# Phase boundaries of a surface Pourbaix diagram

**Student:** I have computed Gibbs energies for several terminations of a metal electrode: clean, covered with OH, covered with O. I want a map with pH on the horizontal axis and the potential $U$ on the vertical axis. What decides which termination owns a given point?

**Lecturer:** A minimum principle, and it needs premises.

1. Temperature $T$ and pressure are fixed. The electrode exchanges electrons with a source, and H$^+$, water and metal ions M$^{z+}$ with the electrolyte. These reservoirs are so large that their chemical potentials $\mu_i$ stay constant.
2. Each termination, taken together with the compensating charge in its double layer, is neutral. Its Gibbs energy $G_k$ per surface cell does not depend on $U$ or pH.
3. Each termination has a fixed composition. Borders between patches cost no energy.
4. Dissolved metal ions are ideal and dilute, so their activity $a$ is the concentration divided by 1 mol/L. There is no liquid-junction potential between the electrolyte and the reference electrode.

Energies are per particle, $k$ in $kT$ is Boltzmann's constant, and $e>0$ is the elementary charge.

**Student:** Then I take the lowest $G_k$?

**Lecturer:** The cells hold different numbers of atoms, so the reservoirs must be counted too. Cover an area $A$ with termination $k$, whose cell has area $A_k$. There are $A/A_k$ cells. If a cell contains $N_{ik}$ particles of species $i$, the reservoirs have given up $\sum_i N_{ik}\mu_i$ per cell. Metal atoms of the slab are counted at the chemical potential $\mu_b$ of the bulk metal. The Gibbs energy of electrode plus reservoirs is therefore

$$G_{\text{tot}}=\text{const}+A\,\gamma_k,\qquad \gamma_k=\frac{1}{A_k}\Big(G_k-\sum_i N_{ik}\mu_i\Big).$$

At fixed temperature and pressure, equilibrium minimises $G_{\text{tot}}$. The area $A$ is the same for all candidates, so the stable termination has the smallest $\gamma_k$.

**Student:** Why not the smallest bracket, the energy per cell?

**Lecturer:** Because a small cell fits onto the area more often than a large one. Per-cell values can be compared directly when the cells have equal area. Otherwise the division by $A_k$ matters, and the example at the end shows by how much.

## Where $U$ and pH enter

**Student:** Neither variable appears in $\gamma_k$.

**Lecturer:** They sit in the chemical potentials. Put the zero of electrostatic potential inside the electrolyte. Let $U$ be the electrode potential against the standard hydrogen electrode (SHE). An electron carries charge $-e$, so raising $U$ lowers its energy:

$$\mu_e=\mu_e^{\text{ref}}-eU.$$

With $\text{pH}=-\log_{10}a_{\text{H}^+}$, the ions obey

$$\mu_{\text{H}^+}=\mu_{\text{H}^+}^0+kT\ln a_{\text{H}^+}=\mu_{\text{H}^+}^0-kT\ln 10\;\text{pH},\qquad \mu_{\text{M}}=\mu_{\text{M}}^0+kT\ln a.$$

**Student:** I can't get $\mu_{\text{H}^+}^0$ or $\mu_e^{\text{ref}}$ from a slab calculation.

**Lecturer:** You need their sum. In the SHE, protons at unit activity and electrons are in equilibrium with hydrogen gas at standard pressure, which means

$$\mu_{\text{H}^+}^0+\mu_e^{\text{ref}}=\tfrac12\mu_{\text{H}_2}^0 .$$

The right-hand side is half the chemical potential of a hydrogen molecule in the gas at standard pressure.

## The general boundary

**Lecturer:** Let A and B now stand for equal areas of two terminations. Convert one into the other:

$$\text{A}+m\,\text{H}^++n\,e^-+r\,\text{M}^{z+}+w\,\text{H}_2\text{O}\rightleftharpoons \text{B}.$$

A negative coefficient means that the species is released. The Gibbs energy of this reaction is

$$\Delta G=G_B-G_A-m\mu_{\text{H}^+}-n\mu_e-r\mu_{\text{M}}-w\mu_{\text{w}},$$

where $\mu_{\text{w}}$ belongs to water. Insert the three chemical potentials and collect everything independent of $U$, pH and $a$ into $\Delta G^0$:

$$\Delta G=\Delta G^0+m\,kT\ln10\;\text{pH}+n\,eU-r\,kT\ln a .$$

Because the areas are equal, $\Delta G=0$ is the same condition as $\gamma_A=\gamma_B$. For $n\neq0$ it gives

$$U=U^0-\frac{m}{n}\,\frac{kT\ln 10}{e}\,\text{pH}+\frac{r}{n}\,\frac{kT}{e}\ln a,\qquad U^0=-\frac{\Delta G^0}{ne}.$$

**Student:** Which side belongs to B?

**Lecturer:** Differentiate: $\partial\Delta G/\partial U=ne$. For $n>0$, where B is the reduced side, $\Delta G$ is negative below the line, so B lies below. For $n<0$ it lies above.

**Student:** And if no electrons take part, you divide by zero.

**Lecturer:** Then go back one step. With $n=0$ the potential drops out of $\Delta G$, and for $m\neq0$ the condition fixes the pH:

$$\text{pH}=\frac{r\,kT\ln a-\Delta G^0}{m\,kT\ln10}.$$

That is a vertical line. With $m=0$ and $n\neq0$ the pH drops out, and the line is horizontal.

**Student:** My reactions exchange water, protons and electrons. I tried to find a vertical line among them and failed.

**Lecturer:** Charge conservation forbids it. A and B are neutral by premise 2, so the charges on the left must add up to zero:

$$m-n+rz=0\quad\Longrightarrow\quad n=m+rz .$$

Without metal ions, $r=0$ and $n=m$. Every boundary of that kind that involves protons then has the slope $-kT\ln10/e$. A vertical or horizontal line needs another ion to balance the charge.

**Student:** Give me a vertical one.

**Lecturer:** Take an inert electrode in a solution of M$^+$, and let a layer of composition M$_2$O form on it:

$$\text{clean}+2\,\text{M}^++\text{H}_2\text{O}\rightleftharpoons \text{M}_2\text{O layer}+2\,\text{H}^+ .$$

Here $r=2$, $m=-2$, $z=1$, and so $n=-2+2=0$. Since $\partial\Delta G/\partial\text{pH}=-2kT\ln10$ is negative, the layer is stable on the alkaline side.

## Oxygen and hydroxyl on the metal

**Student:** Back to my OH and O layers. They come in different cells.

**Lecturer:** Count surface sites. All cells lie on the same surface lattice, so a cell of $N_k$ sites has area $A_k=N_ka_s$, with $a_s$ the area per site. Let the cell carry $x_k$ oxygen and $y_k$ hydrogen atoms. Oxygen comes from water:

$$\text{clean}+x_k\,\text{H}_2\text{O}\rightleftharpoons k+\nu_k(\text{H}^++e^-),\qquad \nu_k=2x_k-y_k .$$

The number $\nu_k$ follows from hydrogen balance: $2x_k$ atoms arrive with the water and $y_k$ stay. The released pairs contribute

$$\nu_k(\mu_{\text{H}^+}+\mu_e)=\nu_k\big(\tfrac12\mu^0_{\text{H}_2}-eU-kT\ln10\;\text{pH}\big).$$

Define $\Delta_k$ as the reaction Gibbs energy at $U=0$ and pH 0,

$$\Delta_k=G_k-G_{\text{clean}}-x_k\mu_{\text{w}}+\tfrac12\nu_k\mu^0_{\text{H}_2},$$

with $G_{\text{clean}}$ for the same $N_k$ sites. The energy per site relative to the clean surface, $g_k=a_s(\gamma_k-\gamma_{\text{clean}})$, becomes

$$g_k=\frac{\Delta_k-\nu_k e\Phi}{N_k},\qquad \Phi=U+\frac{kT\ln10}{e}\,\text{pH}.$$

**Student:** So the two axes have collapsed into one variable.

**Lecturer:** For these terminations, yes. $\Phi$ is the potential against a reversible hydrogen electrode in the same electrolyte, with the gas at standard pressure. Setting $g_A=g_B$ for terminations with different $\nu/N$ gives

$$\Phi_{AB}=\frac{\Delta_B/N_B-\Delta_A/N_A}{e\,(\nu_B/N_B-\nu_A/N_A)},\qquad U=\Phi_{AB}-\frac{kT\ln10}{e}\,\text{pH}.$$

This is the general line with $m=n$ and $r=0$.

**Student:** Three terminations give three pairs. Do I draw three lines?

**Lecturer:** Draw a pair's line where no third candidate has a lower $g$. There is also an ordering. Write $s_k=\nu_k/N_k$ and suppose that $k$ is lowest at $\Phi_1$ and $j$ is lowest at $\Phi_2>\Phi_1$. Then

$$g_k(\Phi_1)\le g_j(\Phi_1),\qquad g_j(\Phi_2)\le g_k(\Phi_2).$$

Add the two inequalities. The terms $\Delta/N$ cancel, leaving $(s_j-s_k)(\Phi_2-\Phi_1)\ge0$, hence $s_j\ge s_k$. As the potential rises at fixed pH, the stable termination never becomes less oxidised per site.

## Dissolution

**Student:** Now I add dissolved metal as one more candidate and minimise per area?

**Lecturer:** It has no area. Dissolution can remove any number of layers, so treat that number as a variable. Start from a thick crystal with termination $k$. Remove $L$ complete layers with one atom per site each, and leave the same termination on the new surface. The surface contribution is unchanged. Each removed atom follows

$$\text{M}\rightleftharpoons\text{M}^{z+}+z\,e^-,\qquad \delta=\mu_{\text{M}}+z\mu_e-\mu_b .$$

With $zeU_{\text{M}}^0=\mu_{\text{M}}^0+z\mu_e^{\text{ref}}-\mu_b$, which defines the standard potential $U_{\text{M}}^0$, this is

$$\delta=ze\,(U_{\text{M}}^0-U)+kT\ln a .$$

Per site, the total energy is a constant plus $g_k+L\delta$.

**Student:** An OH layer binds to the surface atoms. Surely it shifts the dissolution line?

**Lecturer:** Look at the sum. The adlayer sits in $g_k$, which does not grow with $L$. The sign of $\delta$ decides whether removing further layers lowers the energy, and $\delta$ contains no $k$. The line $\delta=0$ is

$$U_d=U_{\text{M}}^0+\frac{kT}{ze}\ln a .$$

It agrees with the general formula for $m=0$, $n=-z$, $r=-1$, and it is horizontal. Above it $\delta<0$, each further layer removed lowers the energy, and no termination of the metal is an equilibrium state.

**Student:** Below the line $\delta>0$. Then running the reaction backwards lowers the energy, and metal should plate out of your reservoir forever.

**Lecturer:** With the ion activity held at $a$, it would. So read $a$ as a threshold instead. Drop premise 1 for the metal ion and start with a finite electrolyte free of M. Dissolution raises the activity until $\delta=0$, provided there is enough metal:

$$a_{\text{eq}}(U)=\exp\!\left[\frac{ze\,(U-U_{\text{M}}^0)}{kT}\right].$$

This increases with $U$ and equals $a$ at $U_d$. Below the line the metal stops dissolving before the threshold is reached. Above the line it passes the threshold.

**Student:** Then the question is whether the surface oxidises before it dissolves.

**Lecturer:** Yes, and the answer depends on pH, because one line slopes and the other does not. Let the first oxidation line be $U=\Phi_1-(kT\ln10/e)\,\text{pH}$, where $\Phi_1$ now denotes the onset of the first adlayer. Setting it equal to $U_d$ and using $\ln a=\ln10\,\log_{10}a$ gives

$$\text{pH}^*=\frac{e(\Phi_1-U_{\text{M}}^0)}{kT\ln10}-\frac{\log_{10}a}{z}.$$

At lower pH the rising potential meets dissolution first. At higher pH it meets the adlayer first.

## Illustration: Ag(111) with Ag$^+$ at the threshold

**Student:** Put in numbers for Ag(111).

**Lecturer:** Take $T=$ 298.15 K and a threshold concentration of 10⁻⁶ mol/L, so $a=$ 10⁻⁶, with $z=1$. The energies belong to a model of Ag(111), and I assume all three:

- standard potential $U_{\text{M}}^0=$ 0.8 V;
- one OH in a $\sqrt3\times\sqrt3$ cell, with $\Delta_{\text{OH}}=$ 0.7 eV;
- one O in a $2\times2$ cell, with $\Delta_{\text{O}}=$ 2.0 eV.

The candidates are these two layers, the clean surface and the dissolved ion. Bulk oxides are not on the list.

**Student:** The cells have 3 and 4 sites. For OH, $\nu=2-1=1$; for O, $\nu=2$.

**Lecturer:** Then the boundary formula gives

$$\Phi_{\text{clean/OH}}=\frac{\Delta_{\text{OH}}}{e},\qquad \Phi_{\text{OH/O}}=\frac{\Delta_{\text{O}}/4-\Delta_{\text{OH}}/3}{e(1/2-1/3)}=\frac{3\Delta_{\text{O}}-4\Delta_{\text{OH}}}{2e}.$$

The values are 0.70 V and 1.60 V. As a check, 12 sites hold four OH or three O:

$$4\,\text{OH}_{\text{ads}}\rightleftharpoons3\,\text{O}_{\text{ads}}+\text{H}_2\text{O}+2(\text{H}^++e^-),$$

whose Gibbs energy at $U=0$ and pH 0 is $3\Delta_{\text{O}}-4\Delta_{\text{OH}}$, shared by two pairs.

**Student:** Comparing the cells directly, I get $(\Delta_{\text{O}}-\Delta_{\text{OH}})/e=$ 1.30 V.

**Lecturer:** That is the error the area normalisation prevents. The clean/O pair would cross at $\Delta_{\text{O}}/(2e)=$ 1.00 V, but there $g_{\text{OH}}=$ -0.10 eV per site, below the common value zero of the other two. That line is not drawn.

**Student:** And the dissolution line?

**Lecturer:** The slope factor $kT\ln10/e$ is 59.2 mV per pH unit. The activity term shifts the dissolution line by -0.355 V, to $U_d=$ 0.445 V. The crossing lies at $\text{pH}^*=$ 4.31.

| pH | clean/OH line, V vs SHE | dissolution line, V vs SHE | met first as $U$ rises from the clean region |
|---|---|---|---|
| 1 | 0.641 | 0.445 | dissolution |
| 4.31 | 0.445 | 0.445 | both together |
| 13 | -0.069 | 0.445 | OH layer |

**Student:** Where does the O layer appear?

**Lecturer:** Its line falls with pH, so its lowest point between pH 0 and pH 14 is at the alkaline end, at 0.772 V. That is still above $U_d$. In this range the model therefore has no stable O layer below the dissolution line. At pH 13 the OH-covered surface is stable over a window of 0.514 V, and at pH 1 the clean surface persists up to dissolution.

The electrode potential $U$ against the SHE is plotted over pH for the three boundary lines of the Ag(111) model, with $T=$ 298.15 K, $a=$ 10⁻⁶, $U_{\text{M}}^0=$ 0.8 V, $\Delta_{\text{OH}}=$ 0.7 eV and $\Delta_{\text{O}}=$ 2.0 eV held fixed. The clean surface is stable below both the clean/OH line and the dissolution line, and the OH layer owns the wedge between these two lines that opens to the right of $\text{pH}^*$. The OH/O line stays above the dissolution line over the whole range.

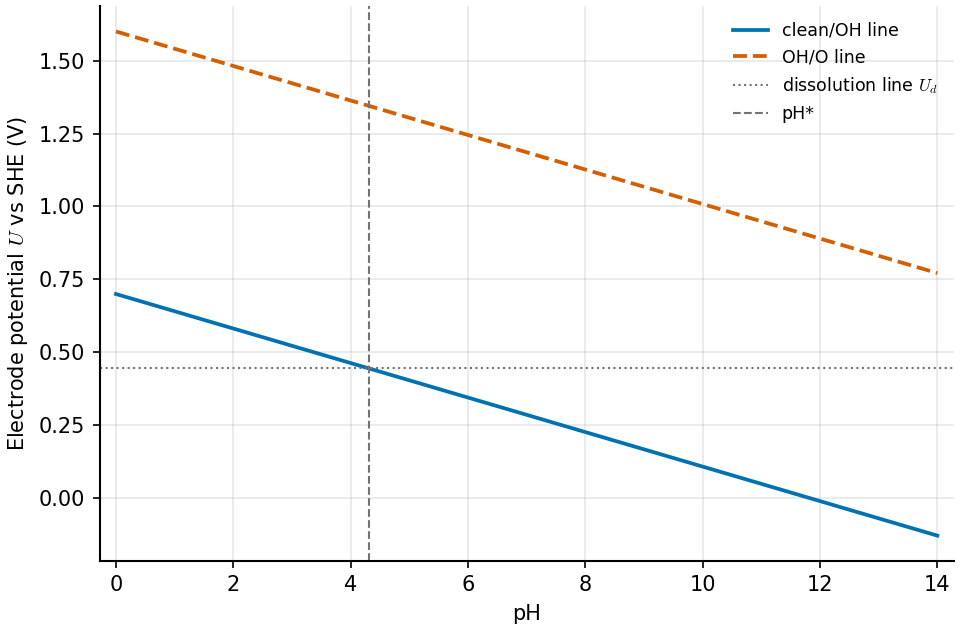

